# Adhesion bound on the switching energy of a relay

An electrostatic relay that is closed from rest at a constant voltage $V$, and reopened by a linear spring alone, draws from its source during the closing stroke an energy

$$W=V^2\,(C_{\rm on}-C_{\rm off})\;\ge\;k x_c^2\;\ge\;F_a x_c . \tag{1}$$

Here $C_{\rm off}$ and $C_{\rm on}$ are the gate capacitances of the open and closed relay, $k$ is the spring constant, $x_c$ the contact travel and $F_a$ the adhesion force of the contact. If the field energy is not recovered, $F_ax_c$ is therefore a lower bound on the energy spent per closing.

The second inequality is the condition that the relay reopens. The first is a necessary condition for it to close, and it is derived twice. Route A uses conservation of energy and needs no expression for the electrostatic force. Route B uses the force on the surface charge and needs no expression for stored energy.

## Model and conventions

Units are SI. The moving part, the armature, has one coordinate $x$, counted positive toward the contact, and a mass $m$. The relay is open at $x=0$ and closed at $x=x_c$. A dot denotes a time derivative and a prime a derivative with respect to $x$. Both routes use six premises.

1. **Spring.** The spring exerts the force $-kx$ with $k>0$, so it is relaxed in the open position.
2. **Capacitor.** The gate is a fixed electrode that the armature does not touch. The armature, the contact electrode and all other conductors are grounded. At gate voltage $v$ the gate charge is $Q=C(x)\,v$, with $C(x)$ positive and continuously differentiable. There is no trapped charge and no built-in voltage. We write $C_{\rm off}=C(0)$ and $C_{\rm on}=C(x_c)$.
3. **Drive.** The gate is charged to $V$ while the armature is at rest at $x=0$. It is held at $V$ until the armature has settled on the contact. The lead resistance is taken to zero, so charging and discharging are instantaneous on the time scale of the motion.
4. **Losses.** Drag can remove energy from the armature but cannot supply any. No vibration, thermal force or other outside force acts.
5. **Contact.** The contact is a rigid stop that exerts no force for $x<x_c$. At $x=x_c$ it can push with any force, and it can pull with a force up to $F_a$.
6. **Opening.** With the armature at rest on the contact, the gate is discharged completely. The spring is then the sole force available to break the contact.

### Source energy of the stroke

A source at constant voltage delivers the power $V\dot Q$. Between the start of the motion and the closed state it supplies

$$W=\int V\dot Q\,dt=V\,(C_{\rm on}V-C_{\rm off}V)=V^2(C_{\rm on}-C_{\rm off}). \tag{2}$$

This depends on the end points and not on the path between them. Bounces on the contact therefore leave $W$ unchanged, and we may evaluate it at the first touch. The energy needed to charge the gate before the motion starts is not part of $W$; it is added in the section on the full cycle.

### The opening condition

After the discharge the spring pulls on the closed contact with the force $kx_c$. If $kx_c<F_a$, the contact balances this pull and the armature stays where it is. Counting the marginal case as opening, a relay that reopens must have

$$kx_c\ge F_a ,\qquad\text{hence}\qquad kx_c^2\ge F_ax_c . \tag{3}$$

It remains to prove $W\ge kx_c^2$.

## Route A: conservation of energy

### Step A1. Energy stored in the field

Hold the armature fixed at $x$ and bring charge onto the gate in small amounts $dq$. No mechanical work is done, and each amount costs $v\,dq=q\,dq/C(x)$. The stored energy is

$$U=\int_0^Q\frac{q\,dq}{C(x)}=\frac{Q^2}{2C(x)}=\frac12\,C(x)\,v^2 .$$

It is a function of the state $(x,Q)$, so the same expression holds when that state is reached with the armature moving.

### Step A2. Balance during the stroke

Take any instant up to the first touch, with the armature at $x$. Since the start of the motion the source has delivered $V^2[C(x)-C_{\rm off}]$. By premises 4 and 5 nothing else has supplied energy. The delivered energy has gone to four places:

- the field, whose energy has risen by $\tfrac12V^2[C(x)-C_{\rm off}]$;
- the spring, which holds $\tfrac12kx^2$;
- the kinetic energy $K=\tfrac12m\dot x^2\ge0$, which was zero at the start;
- the heat $D\ge0$ produced so far by drag.

Conservation of energy gives

$$V^2[C(x)-C_{\rm off}]=\tfrac12V^2[C(x)-C_{\rm off}]+\tfrac12kx^2+K+D .$$

The field thus takes half of what the source delivers, and the other half is available for the motion. Subtracting the field term and doubling both sides,

$$V^2[C(x)-C_{\rm off}]=kx^2+2\,(K+D) . \tag{4}$$

### Step A3. The inequality

Neither $K$ nor $D$ is negative, so every position that the armature reaches satisfies

$$V^2[C(x)-C_{\rm off}]\ge kx^2 . \tag{5}$$

A relay that closes reaches $x_c$. There the left side is $W$, so $W\ge kx_c^2$. Together with (3) this proves (1).

Equation (4) also says where any excess over the bound goes. With $K_c$ and $D_c$ the values at the first touch,

$$W-F_ax_c=x_c\,(kx_c-F_a)+2\,(K_c+D_c) .$$

The three contributions are the cost of a spring stiffer than the opening condition requires, of a finite impact speed, and of drag. Equality throughout (1) requires all three to vanish.

### Step A4. The bound is reached

Take no drag, $m>0$ and a capacitance that rises linearly, $C=C_{\rm off}+ax$ with $a>0$. Equation (4) becomes $m\dot x^2=V^2ax-kx^2$. The motion that leaves $x=0$ at $t=0$ is

$$x(t)=\frac{V^2a}{2k}\,(1-\cos\omega t),\qquad \omega=\sqrt{k/m},$$

with its turning point at $x=V^2a/k$. Choose the voltage so that $V^2a=kx_c$. The armature then arrives at the contact with zero speed at $t=\pi/\omega$, and $W=V^2ax_c=kx_c^2$. If also $k=F_a/x_c$, then $W=F_ax_c$. Under premises 1 to 6 the bound therefore cannot be raised by any constant factor.

## Route B: surface stress and force balance

This route adds two premises. First, the armature is a rigid body that translates along a unit vector $\mathbf e$; the conductors have smooth surfaces, are separated by vacuum and lie in a grounded enclosure. Second, the motion is free of inertia: $m=0$, and the drag force is $-b(x)\dot x$ with $b(x)>0$.

### Step B1. Force on the surface charge

Let $\varphi$ be the potential in the vacuum, and let $\mathbf n$ be the unit normal pointing out of each conductor. By Gauss's law the surface charge density is $\sigma=-\varepsilon_0\,\partial\varphi/\partial n$. The field is $\sigma\mathbf n/\varepsilon_0$ just outside the metal and zero inside.

A small patch of surface produces by itself the fields $\pm\sigma\mathbf n/(2\varepsilon_0)$ on its two sides. All other charges must then produce $\sigma\mathbf n/(2\varepsilon_0)$ at the patch, and this is the field that acts on it. The force per area is $\sigma^2\mathbf n/(2\varepsilon_0)$. Summed over the surface $S_a$ of the armature, the force along the travel is

$$F_e=\frac{1}{2\varepsilon_0}\oint_{S_a}\sigma^2\,(\mathbf n\cdot\mathbf e)\,dS . \tag{6}$$

### Step B2. Charge drawn per unit travel

For $x<x_c$ define $\psi=\partial\varphi/\partial x$, the change of the potential with armature position, taken at a fixed point in space and at fixed $V$. Since $\varphi$ obeys Laplace's equation for every $x$, so does $\psi$.

On the gate and on the other fixed conductors the potential does not change, so $\psi=0$ there. On the armature the potential stays zero at a point that moves with the surface, which gives $\psi+\mathbf e\cdot\nabla\varphi=0$. With $\nabla\varphi=-\sigma\mathbf n/\varepsilon_0$ this reads

$$\psi=\frac{\sigma}{\varepsilon_0}\,(\mathbf n\cdot\mathbf e)\qquad\text{on }S_a .$$

Green's second identity for two solutions of Laplace's equation, taken over all conductor surfaces and multiplied by $-\varepsilon_0$, is

$$\oint\varphi\left(-\varepsilon_0\frac{\partial\psi}{\partial n}\right)dS=\oint\psi\left(-\varepsilon_0\frac{\partial\varphi}{\partial n}\right)dS .$$

On the left, the grounded conductors drop out because $\varphi=0$ on them. On the gate $\varphi=V$, and the bracket is $\partial\sigma/\partial x$, whose integral is $dQ/dx$. On the right, the fixed conductors drop out because $\psi=0$ on them, and on the armature the bracket is $\sigma$. Hence

$$V\frac{dQ}{dx}=\frac{1}{\varepsilon_0}\oint_{S_a}\sigma^2\,(\mathbf n\cdot\mathbf e)\,dS=2F_e , \tag{7}$$

where the last step uses (6). With $Q=C(x)V$ this is $F_e=\tfrac12V^2C'(x)$. The factor of two in (7) has come from the surface stress, without an energy balance.

### Step B3. The force must win at every position

Without inertia the forces on the armature sum to zero:

$$b(x)\,\dot x=F_e(x)-kx .$$

Suppose that the relay closes, and pick any position $x_1$ with $0<x_1<x_c$. The motion is continuous, so there is a first time at which $x=x_1$. Before that time $x<x_1$, so the velocity at that time cannot be negative. Because $b>0$, it follows that $F_e(x_1)\ge kx_1$. The position was arbitrary, and (7) turns the result into

$$V\frac{dQ}{dx}=V^2C'(x)\ge 2kx\qquad\text{for }0<x<x_c . \tag{8}$$

### Step B4. Summing the charge

Inequality (8) sets a minimum for the charge that the source must deliver over each element of travel. Integrating it over the stroke,

$$W=V\int_0^{x_c}\frac{dQ}{dx}\,dx\;\ge\;\int_0^{x_c}2kx\,dx=kx_c^2 .$$

Together with (3) this proves (1) a second time.

### Step B5. The bound is approached

Take constant $b$ and a capacitance $C=C_{\rm off}+ax+\beta x^2$ with $a,\beta>0$, driven at $V^2\beta=k$. The part of $F_e$ that grows with $x$ then cancels the spring force and leaves the constant net force $V^2a/2$. The relay closes in the time $t_c=2bx_c/(V^2a)$ and draws

$$W=kx_c^2+V^2ax_c=kx_c^2+\frac{2bx_c^2}{t_c}.$$

As $a\to0$ the closing time grows without limit and $W$ tends to $kx_c^2$. The coefficient in (1) therefore cannot be raised for inertia-free motion either.

## What each route assumes

### Premises that differ

| Item | Route A | Route B |
|---|---|---|
| Principle | Conservation of energy | Gauss's law, Green's identity, force balance |
| Field | Any lossless capacitor with $Q=C(x)v$ | Smooth conductors in vacuum |
| Armature | Any shape change described by one coordinate | Rigid translation |
| Mass | Any $m\ge0$ | $m=0$ |
| Drag | Any law with $D\ge0$, including none | $-b(x)\dot x$ with $b>0$ |
| Condition along the path | $V^2[C(x)-C_{\rm off}]\ge kx^2$ | $V^2C'(x)\ge2kx$ |
| Origin of the factor of two | The field takes half of the source energy | The surface stress is $\sigma^2/(2\varepsilon_0)$ |

Route B assumes more and proves more. Its local condition (8) implies the condition (5) of Route A by integration, but the converse is false. In the example of Step A4 the electrostatic force is the constant $kx_c/2$. It is weaker than the spring force over the second half of the travel, which the armature crosses on its momentum. Without inertia the same actuator would have to satisfy (8) up to the contact, which requires $V^2a\ge2kx_c$ and so $W\ge2kx_c^2$.

### Premises that are shared

The two routes are independent proofs of the closing inequality. They share the source energy (2) and the opening condition (3), and a change in the common premises changes the bound as follows.

**Linear spring.** Let the restoring force be $\kappa x^n$ with $\kappa,n>0$. Route A then contains the spring energy $\kappa x_c^{n+1}/(n+1)$, and Route B the integral of $2\kappa x^n$. With the opening condition $\kappa x_c^n\ge F_a$, both give

$$W\ge\frac{2\kappa x_c^{n+1}}{n+1}\ge\frac{2}{n+1}\,F_ax_c .$$

For a purely cubic spring the bound is $F_ax_c/2$. An undamped actuator with linear capacitance reaches it when its turning point lies at $x_c$ and $\kappa x_c^3=F_a$, so (1) does not extend to such a spring.

**Start from rest.** If the armature leaves $x=0$ with kinetic energy $K_0$, then $K$ in (4) is replaced by $K-K_0$. The closing inequality becomes $\tfrac12W+K_0\ge\tfrac12kx_c^2$.

**Adhesion of zero range.** Suppose that the contact attracts the armature over the last stretch $\lambda$ of the travel, with a position-dependent force no larger than $F_a$. This force does at most the work $F_a\lambda$. Adding it to the energy balance of Route A, or to the force balance of Route B, gives $W\ge kx_c^2-2F_a\lambda\ge F_a(x_c-2\lambda)$.

**Opening by the spring alone.** If a second actuator helps to break the contact with a force $F_o<F_a$, condition (3) becomes $kx_c\ge F_a-F_o$. The bound on the closing stroke falls to $(F_a-F_o)\,x_c$.

## Energy of a full cycle

Let the gate be charged from the same constant-voltage source that drives the stroke, and let it be discharged to ground on opening. The source delivers $C_{\rm off}V^2$ before the armature moves and $W$ afterwards, and it gets nothing back. The energy per closing is

$$E=C_{\rm on}V^2=\frac{C_{\rm on}}{C_{\rm on}-C_{\rm off}}\,W\;\ge\;\frac{C_{\rm on}}{C_{\rm on}-C_{\rm off}}\,F_ax_c\;>\;F_ax_c . \tag{9}$$

Once the armature is again at rest at $x=0$, the relay is in its initial state, so all of $E$ has become heat. It does so in four parts:

- On charging, the source gives $C_{\rm off}V^2$ and the field keeps half. The lead dissipates $\tfrac12C_{\rm off}V^2$.
- On closing, drag and impact dissipate $K_c+D_c=\tfrac12(W-kx_c^2)$, by (4).
- On discharge, the field energy $\tfrac12C_{\rm on}V^2$ is lost.
- On the return stroke, drag dissipates the spring energy $\tfrac12kx_c^2$.

These add up to $C_{\rm on}V^2$.

Suppose instead that a lossless circuit charges the open gate for $\tfrac12C_{\rm off}V^2$, and takes back $\tfrac12C_{\rm on}V^2$ before the armature leaves the contact. The stroke still draws $W$, but the net cost is

$$\tfrac12C_{\rm off}V^2+W-\tfrac12C_{\rm on}V^2=\tfrac12W\ge\tfrac12F_ax_c .$$

The relay of Step A4 reaches this lower value. Reading $F_ax_c$ as a bound on the net energy per closing thus needs the premise that field energy is not recovered.

## Example: a gold relay

Take a relay with gold contacts, an adhesion force of 10 µN and a travel of 500 nm. The contact material enters (1) through $F_a$ alone. By (3) the spring constant must be at least 20 N/m, and by (1) each closing stroke draws at least

$F_ax_c$ = 5 pJ,

whatever the electrode shape and the drive voltage.

### Parallel-plate gate

Model the gate as a parallel-plate capacitor of area $A$ and open gap $g>x_c$, with $C=\varepsilon_0A/(g-x)$. Define

$$y=\frac{x}{g},\qquad s=\frac{x_c}{g},\qquad p=\frac{C_{\rm off}V^2}{kg^2}.$$

Then $C=C_{\rm off}/(1-y)$, and (2) and (9) become

$$\frac{W}{kx_c^2}=\frac{p}{s(1-s)},\qquad \frac{E}{kx_c^2}=\frac{p}{s^2(1-s)} .$$

Condition (5) reads $p\ge y(1-y)$, and condition (8) reads $p\ge2y(1-y)^2$. Each must hold along the whole travel $0<y<s$. The first right side rises to a maximum of $1/4$ at $y=1/2$, and the second to a maximum of $8/27$ at $y=1/3$.

If the first condition holds strictly up to the contact, an undamped armature keeps a positive kinetic energy and reaches the contact. If the second does, an inertia-free armature keeps a positive velocity and reaches the contact. The largest value of each right side along the travel is therefore the threshold of $p$ above which the armature reaches the contact in that kind of motion.

| Motion | Travel | Threshold $p$ | $W/(kx_c^2)$ at threshold |
|---|---|---|---|
| Undamped | $s\le1/2$ | $s(1-s)$ | $1$ |
| Undamped | $s\ge1/2$ | $1/4$ | $1/[4s(1-s)]$ |
| Inertia-free | $s\le1/3$ | $2s(1-s)^2$ | $2(1-s)$ |
| Inertia-free | $s\ge1/3$ | $8/27$ | $8/[27s(1-s)]$ |

Since $s(1-s)\le1/4$, no entry in the last column is below 1, in agreement with (1).

The cycle energy is $E=W/s$. In the two short-travel rows $E/(kx_c^2)$ falls as $s$ grows. In the two long-travel rows it is least where $s^2(1-s)$ is greatest, at $s=2/3$. The smallest threshold values of $E$ for this gate are thus $\tfrac{27}{16}kx_c^2$ for undamped motion and $2kx_c^2$ for inertia-free motion.

Compared with the bound $kx_c^2$, only the undamped stroke with $s\le1/2$ draws no excess, as the plot of the threshold values of $W$ and $E$ against $s$ at fixed $k$ and $x_c$ shows. Inertia-free motion costs more than undamped motion at every travel. The cycle energy stays above the bound for both kinds of motion and has its minimum at $s=2/3$, where $W$ is already rising.

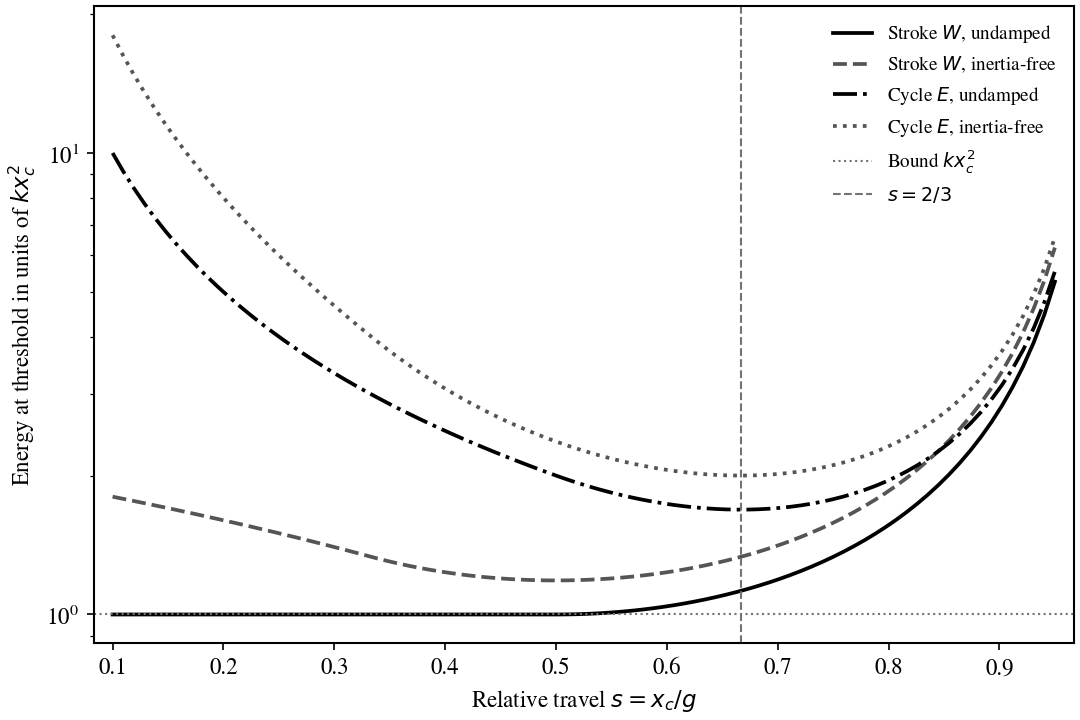

### Numbers for a model relay

Assume a spring constant of 25 N/m, a gap of 750 nm and a gate area of 10000 µm². These are parameters of a model, and the results below belong to that model. The gap gives $s=2/3$. The spring pulls on the closed contact with 12.5 µN, more than the adhesion force, so the relay reopens.

The capacitances are $C_{\rm off}$ = 118 fF and $C_{\rm on}$ = 354 fF, and the middle member of (1) is $kx_c^2$ = 6.25 pJ. The table lists the two thresholds and an assumed drive of 7 V, which lies above both.

| Case | $V$ (V) | $W$ (pJ) | $E$ (pJ) | $E/(F_ax_c)$ |
|---|---|---|---|---|
| Undamped threshold | 5.46 | 7.03 | 10.5 | 2.11 |
| Inertia-free threshold | 5.94 | 8.33 | 12.5 | 2.50 |
| Assumed drive | 7 | 11.6 | 17.4 | 3.47 |

At the assumed drive, one cycle dissipates 2.89 pJ on charging, 2.66 pJ in drag and impact, 8.68 pJ on discharge and 3.12 pJ on the return stroke. In all three rows $E>W>kx_c^2>F_ax_c$.